## Fourth-order ring polymer for hydrogen at the bond centre of silicon

### Problem

A hydrogen atom of mass $m$ = 1.008 amu moves along the Si–Si axis about the bond-centre site at $T$ = 77 K. In the model the silicon atoms are fixed, the motion is one-dimensional, and the potential is $V(x)=\tfrac12 kx^2$ with an assumed force constant $k$ = 15 eV/Å². The displacement $x$ is measured from the bond centre, and $V(0)=0$.

1. Derive the Suzuki–Chin factorisation of $e^{-2\tau H}$, with $\tau=\beta/P$, $\beta=1/(k_{\rm B}T)$ and an even number $P$ of beads, and find the bead weights.
2. For $P$ = 32 and $\alpha=0$, find the gradient correction to the potential of a middle bead at $x$ = 0.1 Å.
3. Find the error of the free energy for $P$ = 32 and $P$ = 64, with $\alpha=0$ and $\alpha=1/5$. Compare it with the error of the primitive factorisation $e^{-\tau V/2}e^{-\tau \hat T}e^{-\tau V/2}$.

### Solution

**1. Factorisation.** Let $H=\hat T+V$ with $\hat T=p^2/(2m)$, and let $V$ be smooth, so that the exponentials can be expanded formally in $\tau$. Put $X=-\tau\hat T$ and $Y=-\tau V$, and consider first

$$S=e^{Y/3}\,e^{X}\,e^{4Y/3}\,e^{X}\,e^{Y/3}.$$

The product is palindromic, so $S(-\tau)S(\tau)=1$ and $\ln S$ is odd in $\tau$. By the Baker–Campbell–Hausdorff theorem its terms beyond first order are commutators, hence

$$\ln S=2(X+Y)+p\,[X,[X,Y]]+q\,[Y,[X,Y]]+O(\tau^5).$$

The coefficients follow from the ordered products of third order in $S$.

- For $XXY$, the expansion of $S$ gives $\tfrac43\cdot\tfrac12+\tfrac13\cdot\tfrac{2^2}{2}=\tfrac43$. The exponential of $\ln S$ gives $\tfrac{2^3}{6}+p$. Therefore $p=0$.
- For $YYX$, the expansion of $S$ gives $\tfrac12(\tfrac13)^2+\tfrac12(\tfrac53)^2=\tfrac{13}{9}$. The exponential of $\ln S$ gives $\tfrac43-q$. Therefore $q=-\tfrac19$.

Since $[Y,[X,Y]]=-\tau^3[V,[\hat T,V]]$,

$$\ln S=-2\tau H+\frac{\tau^3}{9}[V,[\hat T,V]]+O(\tau^5).$$

With $\hat T=-\hbar^2\nabla^2/(2m)$, the inner commutator is $[\hat T,V]=-\frac{\hbar^2}{2m}(\nabla^2V+2\nabla V\cdot\nabla)$. The outer one then gives a function of position:

$$[V,[\hat T,V]]=\frac{\hbar^2}{m}|\nabla V|^2 .$$

It can therefore be cancelled by changing the potentials. Divide the correction between the end and middle factors by a parameter $0\le\alpha\le1$:

$$V_e=V+\frac{\alpha\tau^2\hbar^2}{6m}|\nabla V|^2,\qquad
V_m=V+\frac{(1-\alpha)\tau^2\hbar^2}{12m}|\nabla V|^2 .$$

The two end factors add $-2\cdot\frac{\tau}{3}\cdot\frac{\alpha\tau^2}{6}=-\frac{\alpha\tau^3}{9}$ times $\hbar^2|\nabla V|^2/m$ to the exponent. The middle factor adds $-\frac{4\tau}{3}\cdot\frac{(1-\alpha)\tau^2}{12}=-\frac{(1-\alpha)\tau^3}{9}$ times the same function. Their sum cancels the cubic term for every $\alpha$. The changed product is still palindromic, so no term in $\tau^4$ arises:

$$e^{-2\tau H}=e^{-\tau V_e/3}e^{-\tau\hat T}e^{-4\tau V_m/3}e^{-\tau\hat T}e^{-\tau V_e/3}+O(\tau^5).$$

The trace of $P/2$ such factors is a ring of $P$ beads. Adjacent end factors merge, so the potentials $V_e$ and $V_m$ enter with alternating weights $2/3$ and $4/3$.

**2. Gradient correction.** The model has

$$\omega=\sqrt{k/m},\qquad \hbar\omega=\text{249 meV},\qquad k_{\rm B}T=\text{6.64 meV}.$$

For $P$ = 32 this gives $\tau$ = 4.71 eV⁻¹ and the dimensionless step $u=\tau\hbar\omega$ = 1.17. At $x$ = 0.1 Å the potential is $V=\tfrac12kx^2$ = 75 meV. With $\alpha=0$ the correction is

$$V_m-V=\frac{\tau^2\hbar^2k^2x^2}{12m}=\frac{u^2}{6}\,V ,$$

which equals 17.2 meV.

**3. Free energy.** Use the dimensionless coordinate $s=x\sqrt{m\omega/\hbar}$. The corrected potentials are again quadratic, and the end and middle factors become $e^{-as^2/2}$ and $e^{-bs^2/2}$ with

$$a=\frac u3\left(1+\frac{\alpha u^2}{3}\right),\qquad
b=\frac{4u}{3}\left(1+\frac{(1-\alpha)u^2}{6}\right).$$

The kernel of $e^{-\tau\hat T}$ is $(2\pi u)^{-1/2}e^{-(s-s')^2/(2u)}$. Integration over the middle bead gives the kernel of the whole product,

$$K(s,s')=\sqrt{\frac{B}{2\pi}}\;e^{-A(s^2+s'^2)/2+Bss'},\qquad
B=\frac{1}{u(2+ub)},\quad A=\frac1u+a-B .$$

By Mehler's formula, this is the kernel of an operator with eigenvalues $e^{-\theta(n+1/2)}$, $n=0,1,2,\dots$, where $\cosh\theta=A/B$ and $\theta>0$. Thus

$$\cosh\theta=(1+ua)(2+ub)-1
=1+2u^2+\frac{2u^4}{3}+\frac{2(1+\alpha)u^6}{27}+\frac{2\alpha(1-\alpha)u^8}{81}.$$

Summing the geometric series for $P/2$ factors gives

$$Z_P=\sum_{n=0}^{\infty}e^{-P\theta(n+1/2)/2}=\frac{1}{2\sinh(P\theta/4)},\qquad
F_P=k_{\rm B}T\ln\left[2\sinh\frac{P\theta}{4}\right].$$

The exact oscillator has $\theta=2u$, so that $F=k_{\rm B}T\ln[2\sinh(\beta\hbar\omega/2)]$ = 124.70 meV.

The ring therefore has the partition function of an oscillator with frequency $\omega_P=\omega\theta/(2u)$. Comparison with the series of $\cosh 2u$ gives

$$\cosh\theta-\cosh2u=\frac{2(5\alpha-1)}{135}u^6+O(u^8),\qquad
\frac{\omega_P}{\omega}-1=\frac{5\alpha-1}{270}u^4+O(u^6).$$

At $\alpha=1/5$ the fourth-order error of this harmonic partition function vanishes, and the next order gives $\omega_P/\omega-1=-\frac{17}{28350}u^6+O(u^8)$.

For the primitive factorisation the same kernel method gives $\cosh\theta_1=1+u^2/2$ for each step $\tau$. Its free energy is $k_{\rm B}T\ln[2\sinh(P\theta_1/2)]$, and its relative frequency error is $-u^2/24+O(u^4)$.

For $P$ = 32 and $\alpha=0$, the formula gives $\theta$ = 2.3370 and

$$F_P=\text{6.64 meV}\times\ln\left[2\sinh\frac{P\theta}{4}\right]=\text{124.05 meV}.$$

The errors $F_P-F$ are:

| Factorisation | $P$ = 32, error in meV | $P$ = 64, error in meV | Ratio of errors |
|---|---:|---:|---:|
| Primitive | −6.24 | −1.73 | 3.62 |
| Suzuki–Chin, $\alpha=0$ | −0.652 | −0.0507 | 12.9 |
| Suzuki–Chin, $\alpha=1/5$ | −0.104 | −0.00256 | 40.6 |

At both bead numbers the magnitude of the error decreases from each row to the next. As $u\to0$, the leading terms give ratios of 4, 16 and 64 on doubling $P$ at fixed temperature. These energies belong to the harmonic model with the assumed force constant.

The three error curves fall and draw apart on the logarithmic scale as beads are added, with $\alpha=1/5$ lowest throughout. They show $|F_P-F|$ against $P$ for $T$ = 77 K, $m$ = 1.008 amu and $k$ = 15 eV/Å², with the formulas continued smoothly between the allowed even values of $P$.

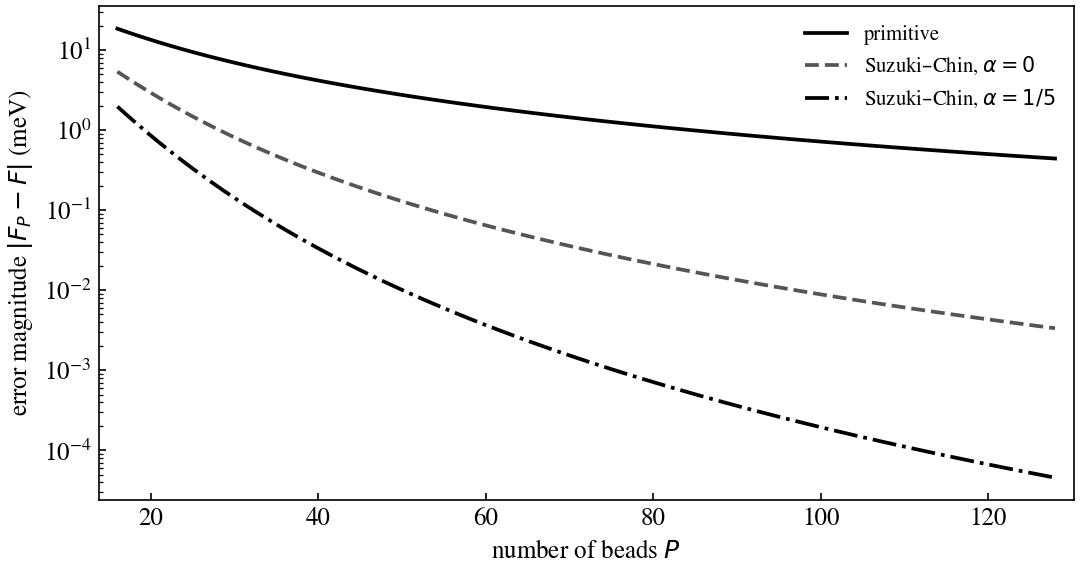

